# Hönl–London factors when rotation mixes Λ

**Student:** Hönl–London factors are pure angular-momentum algebra. What could change them in a singlet Π–Π band, such as the Deslandres–d'Azambuja band of C₂?

**Lecturer:** Dropping the premise that each level has a definite $|\Lambda|$, where $\Lambda$ is the axial projection of the electronic orbital angular momentum. Write $J'\ge1$ for the upper level and $J\ge1$ for the lower. Take rotational functions $D^{J*}_{M\Lambda}$, Condon–Shortley phases and rotation-independent vibrational functions. The reduced dipole element is the body-fixed moment $\mu_q$, with $q=\Lambda'-\Lambda''$, times

$$a_{\Lambda'\Lambda''}=(-1)^{J'-\Lambda'}\sqrt{(2J'+1)(2J+1)}\begin{pmatrix}J'&1&J\\-\Lambda'&q&\Lambda''\end{pmatrix}.$$

The premise enters here: a single moment factors out, leaving the Hönl–London factor $S^0=a_{11}^2$. We will also need $a_{01}$ and $g=\sqrt{2J'(J'+1)}\,a_{01}/a_{11}$.

| Branch | $a_{11}$ | $a_{01}$ | $g$ |
|---|---|---|---|
| R, $J'=J+1$ | $\sqrt{J(J+2)/(J+1)}$ | $\sqrt{J/2}$ | $J+1$ |
| Q, $J'=J$ | $\sqrt{(2J+1)/[J(J+1)]}$ | $\sqrt{(2J+1)/2}$ | $J(J+1)$ |
| P, $J'=J-1$ | $-\sqrt{(J^2-1)/J}$ | $\sqrt{(J+1)/2}$ | $-J$ |

**Student:** But doesn't axial symmetry conserve $\Lambda$?

**Lecturer:** For fixed nuclei. With $\hbar=1$, the rotational energy $B(\hat{\mathbf J}-\hat{\mathbf L})^2$ contains $-B(\hat J_+\hat L_-+\hat J_-\hat L_+)$, which changes $\Lambda$ by one. Let the upper Π state couple to one ${}^1\Sigma^+$ vibronic level of the same inversion symmetry, higher by a constant gap $\Delta$. Leave the lower state unmixed.

Choose phases so that reflection in the body $xz$ plane sends $|\pm1\rangle$ to $-|\mp1\rangle$. The vibronic elements

$$\ell=\langle\Sigma|\hat L_\mp|{\pm1}'\rangle,\quad \mu_\parallel=\langle{\pm1}'|\mu_0|{\pm1}''\rangle,\quad \mu_\perp=\langle\Sigma|\mu_{\mp1}|{\pm1}''\rangle,$$

taken real, are then the same for both signs. Each upper component couples to Σ through $-B\ell\sqrt{J'(J'+1)}$. Of the combinations $|e,f\rangle=(|1\rangle\pm|{-1}\rangle)/\sqrt2$, $f$ stays pure, while for $|c|\ll1$

$$|e\rangle\to|e\rangle+c|\Sigma\rangle,\qquad c=\frac{\sqrt2B\ell}{\Delta}\sqrt{J'(J'+1)}.$$

**Student:** Then shouldn't the strengths change at order $c^2$?

**Lecturer:** Add amplitudes before squaring. Reversing all projections multiplies $a$ by $(-1)^{J'+J+1}$, so an upper $e$ level connects to lower $e$ levels in P and R, and to $f$ in Q. In each case

$$A=\mu_\parallel a_{11}+\sqrt2\,c\,\mu_\perp a_{01}=\mu_\parallel a_{11}(1+\kappa g),\qquad \kappa=\frac{\sqrt2B\ell\mu_\perp}{\Delta\,\mu_\parallel}.$$

To first order, the factor $S=A^2/\mu_\parallel^2$ is

$$\boxed{S=S^0(1+2\kappa g).}$$

**Student:** Doesn't that wreck the sum rule?

**Lecturer:** Fix the upper level and sum over R, Q and P. Orthogonality of the 3j symbols gives $\sum S^0=2J'+1$, and the correction cancels:

$$\sum S^0g=(J'^2-1)+(2J'+1)-J'(J'+2)=0.$$

The rule survives at first order. For $\kappa>0$, R and Q gain what P loses.

**Student:** By enough to matter?

**Lecturer:** Take a model of the band, with energies in wavenumbers and assumed values $B$ = 2 cm⁻¹, $\Delta$ = 10000 cm⁻¹, $\ell$ = 1 and $\mu_\perp/\mu_\parallel$ = 1. Then $\kappa$ = 2.83 × 10⁻⁴. The $e$ level with $J'$ = 20 has a Σ weight $c^2$ of 3.36 × 10⁻⁵. For comparison, the last column uses the two-state eigenvector $\cos\theta\,|e\rangle+\sin\theta\,|\Sigma\rangle$, with $\tan2\theta=2c$.

| Line, labelled by $J$ | $S^0$ | First-order change (%) | Two-state change (%) |
|---|---|---|---|
| R(19) | 19.9 | 1.13 | 1.13 |
| Q(20) | 0.0976 | 23.8 | 25.2 |
| P(21) | 21.0 | −1.19 | −1.19 |

**Student:** So this Q line of C₂ gains about a quarter?

**Lecturer:** The model's does; C₂ would need its own $\kappa$, sign included. The Q line responds most because its $a_{11}$ falls with $J$ while $a_{01}$ grows. For that branch $\kappa g=c\,(\mu_\perp/\mu_\parallel)\sqrt{J(J+1)}$, so a small admixture can produce a large relative correction.

The Q branch pulls away from the other two: its first-order gain grows as $J'(J'+1)$, while the gain in R and the loss in P grow only linearly. The curves show the relative change $S/S^0-1$ against $J'$ for lines from the upper $e$ levels, with the model's $\kappa$ = 2.83 × 10⁻⁴ held fixed. At high $J'$ the two-state result for Q rises above the first-order one, mainly through the term $(\kappa g)^2$ that we dropped on squaring the amplitude.

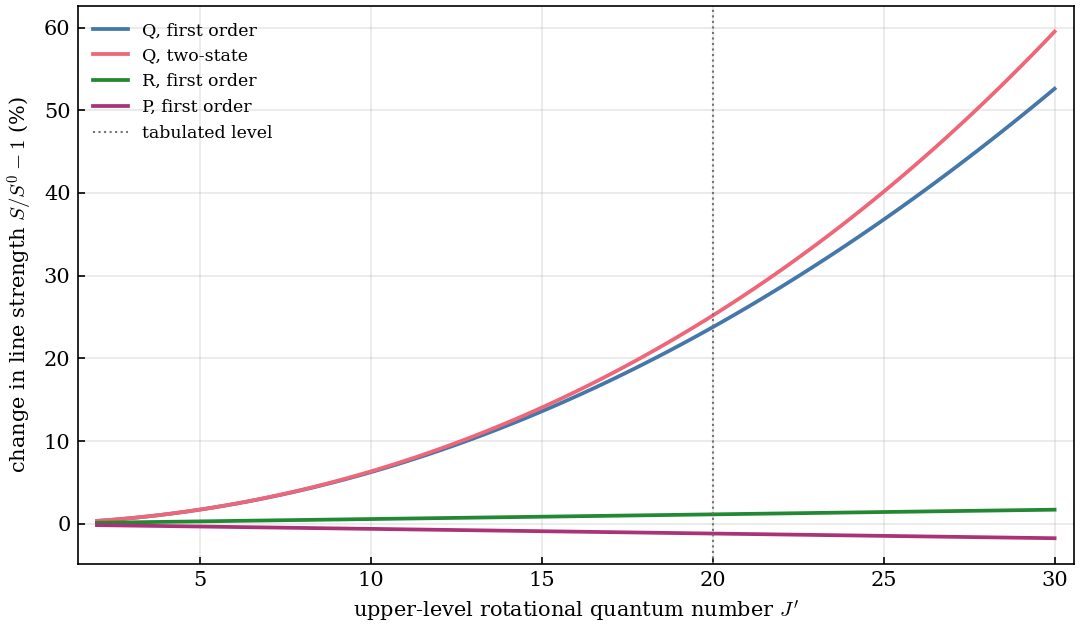

